# Drain-induced barrier lowering in a long subthreshold channel: comments in the margin

**The result under comment.** Let $L$ be the channel length, $V_D$ the voltage of the channel's drain end relative to its source end, and $A$ the source potential minus the surface potential of a very long channel. With a fixed depletion depth $W_d$, the barrier lowering is

$$\Delta\simeq 2\sqrt{A(A+V_D)}\;e^{-L/(2\lambda)},\qquad \lambda=\sqrt{\frac{\varepsilon_s t_{ox}W_d}{\varepsilon_{ox}}}.$$

The sign $\simeq$ means that the ratio of the two sides tends to 1 as $L/\lambda\to\infty$ with $A>0$ and $V_D\ge 0$ held fixed. The comments below derive this, and they find how far a finite channel departs from it.

## 1. On the word "lowering"

The device is an n-channel MOSFET with a p-type base. The coordinate $x$ runs along the channel from source ($x=0$) to drain ($x=L$), and $y$ runs from the oxide interface ($y=0$) into the base. The electrostatic potential $\psi(x,y)$ is zero in the neutral base, which is tied to the source terminal. The surface potential is $\psi_s(x)=\psi(x,0)$.

An electron has potential energy $-q\psi$, with $q>0$ the elementary charge. The top of its barrier along the surface therefore sits where $\psi_s$ is smallest. In a very long channel that smallest value is a constant $\psi_L$, and the barrier seen from the source is $qA$. In a finite channel the minimum lies higher, at $\psi_L+\Delta$, and the barrier is $q(A-\Delta)$. So $\Delta$ is measured from the very long channel, not from the same channel at $V_D=0$. Comment 9 treats that second reference.

The point is a saddle in the following sense: the electron energy has a maximum along $x$, while it rises from the interface into the base. The second property holds where the gate voltage above flat band exceeds $\psi_s$, because then $\partial\psi/\partial y<0$ at $y=0$ (comment 2).

## 2. On the box behind the channel equation

Four premises enter here.

- The acceptors, of uniform density $N_A$, are fully ionised for $0<y<W_d$, and the charge of electrons and holes there is dropped.
- The depth $W_d$ is the same at every $x$ and does not change with $V_D$.
- The vertical field vanishes at $y=W_d$.
- The oxide field is vertical, and any interface charge is fixed and contained in the flat-band voltage $V_{FB}$.

Poisson's equation in the box is

$$\frac{\partial^2\psi}{\partial x^2}+\frac{\partial^2\psi}{\partial y^2}=\frac{qN_A}{\varepsilon_s}.$$

Integrate it over $y$ from 0 to $W_d$. The second term gives $\partial_y\psi(x,W_d)-\partial_y\psi(x,0)$, and the first of these two is zero by premise:

$$\int_0^{W_d}\frac{\partial^2\psi}{\partial x^2}\,dy-\frac{\partial\psi}{\partial y}\bigg|_{y=0}=\frac{qN_AW_d}{\varepsilon_s}.$$

Write $V_G'=V_G-V_{FB}$ for the gate voltage above flat band. Continuity of the displacement at the interface, with interface charge already counted in $V_{FB}$, reads

$$-\varepsilon_s\frac{\partial\psi}{\partial y}\bigg|_{y=0}=\varepsilon_{ox}\frac{V_G'-\psi_s}{t_{ox}}.$$

The minus sign is there because the field is minus the gradient of the potential.

## 3. On the step from two dimensions to one

The integral over $\partial^2\psi/\partial x^2$ still contains the unknown depth profile. The quasi-two-dimensional closure is a further premise: the depth average of $\partial^2\psi/\partial x^2$ equals its surface value, so that

$$\int_0^{W_d}\frac{\partial^2\psi}{\partial x^2}\,dy=W_d\,\psi_s''(x).$$

Insert this and the interface condition, and multiply by $\varepsilon_s$:

$$\varepsilon_sW_d\,\psi_s''+\frac{\varepsilon_{ox}}{t_{ox}}\,(V_G'-\psi_s)=qN_AW_d .$$

Each term is a charge per area. The first is the net lateral flux into the box, the second is the flux entering through the interface, and the right side is the magnitude of the acceptor charge on which both fluxes end.

The closure sets the prefactor in $\lambda$. If the depth average were a constant $\kappa>0$ times the surface value, $W_d$ in the first term would become $\kappa W_d$, and $\lambda$ would be multiplied by $\sqrt\kappa$. The stated $\lambda$ belongs to $\kappa=1$.

## 4. On the long-channel potential and the depth

A solution that does not depend on $x$ has $\psi_s''=0$, hence

$$\psi_L=V_G'-\frac{qN_AW_dt_{ox}}{\varepsilon_{ox}} .$$

Define the excess $u(x)=\psi_s(x)-\psi_L$. Subtract the equation for $\psi_L$ from the one for $\psi_s$. The gate voltage and the acceptor charge cancel, and division by $\varepsilon_sW_d$ leaves

$$u''=\frac{u}{\lambda^2},\qquad \lambda^2=\frac{\varepsilon_st_{ox}W_d}{\varepsilon_{ox}} .$$

The equation accepts any fixed $W_d$. A consistent choice is the depth of the very long channel. There the field falls linearly from $qN_AW_d/\varepsilon_s$ at the interface to zero at $W_d$, and its integral over depth is the whole band bending:

$$\psi_L=\frac{qN_AW_d^2}{2\varepsilon_s}\quad\Longrightarrow\quad W_d=\sqrt{\frac{2\varepsilon_s\psi_L}{qN_A}} .$$

## 5. On the end conditions

Let $V_{bi}$ be the potential of the neutral source relative to the neutral base. Both ends of the channel are taken to have the same $V_{bi}$, so $\psi_s(0)=V_{bi}$ and $\psi_s(L)=V_{bi}+V_D$. In terms of $u$,

$$u(0)=V_{bi}-\psi_L=A,\qquad u(L)=A+V_D\equiv B .$$

The solution is

$$u(x)=\frac{A\sinh\frac{L-x}{\lambda}+B\sinh\frac{x}{\lambda}}{\sinh\frac{L}{\lambda}} .$$

Each hyperbolic sine satisfies the differential equation, and the end values follow on setting $x=0$ and $x=L$. There is no second solution. The difference of two solutions vanishes at $x=0$, so it is a constant times $\sinh(x/\lambda)$. It also vanishes at $x=L$, so the constant is zero.

## 6. On "the saddle must lie inside the channel"

For $0<x<L$ both terms of $u$ are positive. Then $u''=u/\lambda^2>0$, the curve is strictly convex, and it has one minimum on the closed interval. That minimum is interior exactly when the slope is negative at the source and positive at the drain. The slopes are

$$u'(0)=\frac{B-A\cosh(L/\lambda)}{\lambda\sinh(L/\lambda)},\qquad u'(L)=\frac{B\cosh(L/\lambda)-A}{\lambda\sinh(L/\lambda)} .$$

Since $B\ge A>0$, the second is positive. The condition is therefore

$$\frac{B}{A}<\cosh\frac{L}{\lambda}\qquad\text{or}\qquad V_D<A\left(\cosh\frac{L}{\lambda}-1\right).$$

If it fails, $u$ increases from the source onward. Its minimum is then $u(0)=A$, and no barrier remains in front of the source.

## 7. On the value at the minimum

Abbreviate $\theta=e^{-L/\lambda}$, so that $0<\theta<1$. Sorting $u$ by exponentials gives

$$u=P\,e^{x/\lambda}+Q\,e^{-x/\lambda},\qquad P=\frac{\theta(B-\theta A)}{1-\theta^2},\qquad Q=\frac{A-\theta B}{1-\theta^2}.$$

$P$ is positive because $B\ge A$ and $\theta<1$. The condition of comment 6 makes $Q$ positive too. Indeed $\cosh(L/\lambda)=(1+\theta^2)/(2\theta)$, so

$$\theta\,\frac{B}{A}<\frac{1+\theta^2}{2}<1 .$$

Setting $u'=0$ gives $P\,e^{x_m/\lambda}=Q\,e^{-x_m/\lambda}$. The two exponentials are equal at the saddle. Their product is $PQ$ at every $x$, so each equals $\sqrt{PQ}$ there. Hence

$$x_m=\frac{\lambda}{2}\ln\frac{Q}{P},\qquad \Delta=u(x_m)=2\sqrt{PQ}=\frac{2\sqrt{\theta\,(B-\theta A)(A-\theta B)}}{1-\theta^2}.$$

This is the full answer of the channel equation for any $L$ with an interior saddle.

The factor of two in the result counts two equal contributions, one from the source and one from the drain. The factor $\tfrac12$ in the exponent comes from $\sqrt\theta=e^{-L/(2\lambda)}$. It does not require the saddle to sit at mid-channel. For $\theta\to0$ at fixed $A$ and $B$, $Q/P$ approaches $A/(\theta B)$, and the position approaches

$$x_m\simeq\frac L2-\frac\lambda2\ln\frac{A+V_D}{A},$$

in the sense that the difference of the two sides tends to zero. A drain voltage moves the saddle towards the source. The source contribution grows by this shift and the drain contribution shrinks by it, until both are equal. That is how the geometric mean of $A$ and $A+V_D$ arises.

## 8. On the meaning of "long"

Take the factor $2\sqrt{AB\,\theta}$ out of the full answer and let $r=B/A\ge1$:

$$\Delta=2\sqrt{AB}\;e^{-L/(2\lambda)}\,G,\qquad G=\frac{\sqrt{(1-\theta r)(1-\theta/r)}}{1-\theta^2}.$$

For fixed $r$, $G\to1$ as $\theta\to0$. This proves the stated result. The error at finite length can be enclosed as well.

*Upper bound.* Because $r+1/r\ge2$,

$$(1-\theta r)(1-\theta/r)=1+\theta^2-\theta\left(r+\frac1r\right)\le(1-\theta)^2 ,$$

and so $G\le(1-\theta)/(1-\theta^2)=1/(1+\theta)<1$.

*Lower bound.* With an interior saddle $\theta r<1$. Both factors under the root are at least $1-\theta r$, and the denominator is below 1, so $G>1-\theta r$.

Together,

$$1-\frac{A+V_D}{A}\,e^{-L/\lambda}<G<1 .$$

The short formula overestimates the lowering, by a relative amount that is controlled by $\theta r$. An interior saddle is thus necessary, but it does not make the short formula accurate. At the border $r=\cosh(L/\lambda)$ the full answer is $\Delta=A$, whereas the short formula gives

$$2\sqrt{\theta r}\,A=A\sqrt{2(1+\theta^2)}>A\sqrt2 ,$$

which is more than the entire barrier. By the lower bound, the short formula is accurate when $\theta r\ll1$. Since $\theta r=e^{-(L-\lambda\ln r)/\lambda}$, this means that the difference $L-\lambda\ln[(A+V_D)/A]$ is large compared with $\lambda$.

## 9. On "drain-induced"

At $V_D=0$ the full answer reduces to $\Delta_0=A/\cosh[L/(2\lambda)]$, which is positive. The source and drain junctions lower the barrier even without drain voltage. The part that the drain voltage adds is the difference, which for a long channel is

$$\Delta-\Delta_0\simeq2\left[\sqrt{A(A+V_D)}-A\right]e^{-L/(2\lambda)}\qquad(V_D>0).$$

The differential coefficient of the short formula, at fixed $A$, $L$ and $\lambda$, is

$$\frac{d\Delta}{dV_D}=\sqrt{\frac{A}{A+V_D}}\;e^{-L/(2\lambda)} .$$

It decreases as $V_D$ rises. A quotient $(\Delta-\Delta_0)/V_D$ taken between zero and $V_D$ is therefore larger than the slope at $V_D$, and a quoted coefficient needs its voltage interval.

## 10. Numerical illustration: a SiC MOSFET with a thin oxide

**Inputs.** The oxide is 25 nm thick, the channel is 800 nm long, and the drain end of the channel is at 10 V relative to its source end. The base has the same doping throughout, an assumed 10¹⁷ cm$^{-3}$. The relative permittivities are assumed to be 10 for the semiconductor and 4 for the oxide. The long-channel band bending is set by the gate to an assumed $\psi_L=$ 2.5 V.

The band gap of 4H-SiC is 3.26 eV (compiled value, Deguchi 2016). The Fermi level is assumed to lie $\delta_p=$ 0.2 eV above the valence band in the neutral base and $\delta_n=$ 0.05 eV below the conduction band in the source. With the same gap $E_g$ in both regions, the conduction band edge drops by $E_g-\delta_p-\delta_n$ from base to source. This gives

$$V_{bi}=\frac{E_g-\delta_p-\delta_n}{q},$$

which is 3.01 V, and hence $A=V_{bi}-\psi_L=$ 0.510 V.

**Lengths.** The depth from comment 4 is $W_d=$ 166 nm. It yields $\lambda=$ 102 nm and $L/\lambda=$ 7.85.

**Result.** The short formula gives

$\Delta\simeq$ 91.5 mV.

The full answer of comment 7 is 91.1 mV, with the saddle at $x_m=$ 245 nm from the source. The bound parameter is $\theta r=$ 0.0080, and the ratio of the full answer to the short formula is $G=$ 0.9960, inside the limits of comment 8.

Of the full lowering, 20.1 mV is present at $V_D=0$, and the drain voltage adds 71.0 mV. The differential coefficient at the stated drain voltage is 4.35 mV/V.

The barrier lowering $\Delta$ is plotted against the channel length $L$ for $V_D=$ 10 V, from the short formula and from the full answer, and for $V_D=0$ from the full answer; $A=$ 0.510 V and $\lambda=$ 102 nm are held fixed. In long channels the two curves for the higher drain voltage merge. Towards the left edge, where the interior saddle is about to disappear, the full answer approaches the entire barrier $A$, while the short formula rises above it.

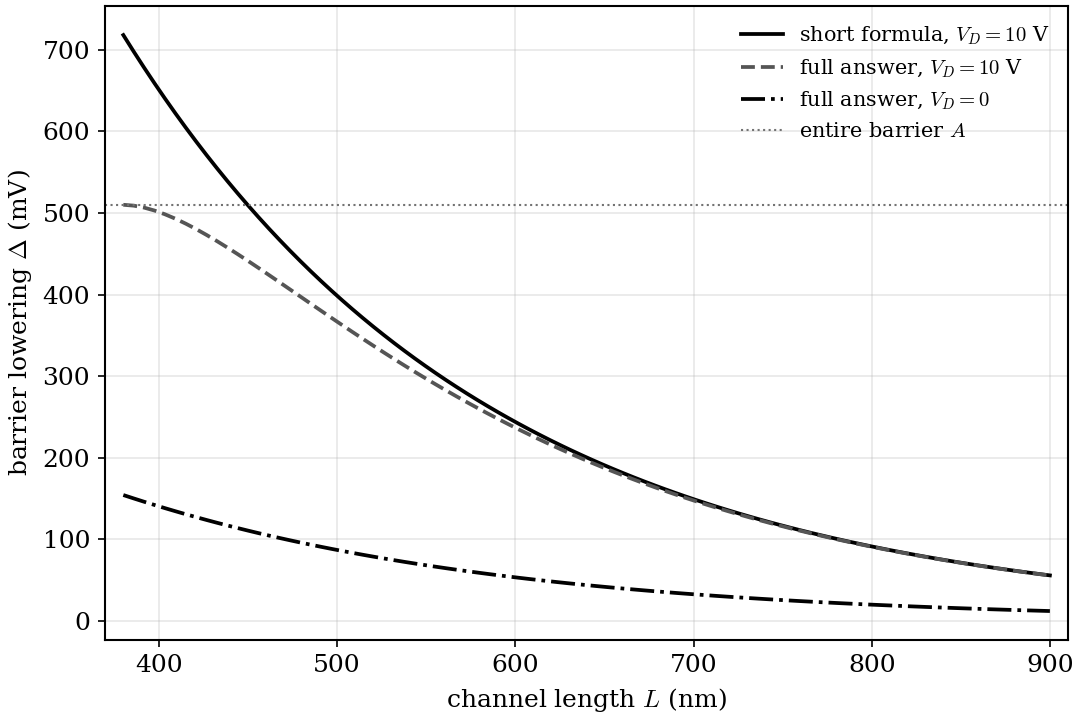

**Check of the premises at the saddle.** Assume equal effective densities of states in the two bands, Boltzmann statistics, and an electron quasi-Fermi level that is flat from the source to the saddle. The surface electron density there is then below the hole density of the neutral base if $q(\psi_L+\Delta)<E_g-2\delta_p$. The left side is 2.59 eV and the right side is 2.86 eV, so the condition is met. The difference $V_G'-\psi_s$ at the saddle is $qN_AW_dt_{ox}/\varepsilon_{ox}-\Delta=$ 1.79 V. It is positive, so $\partial\psi/\partial y<0$ at the interface, as comment 1 requires. Since the permittivities, doping, band bending and Fermi-level distances are assumed, the lowering is that of the model device.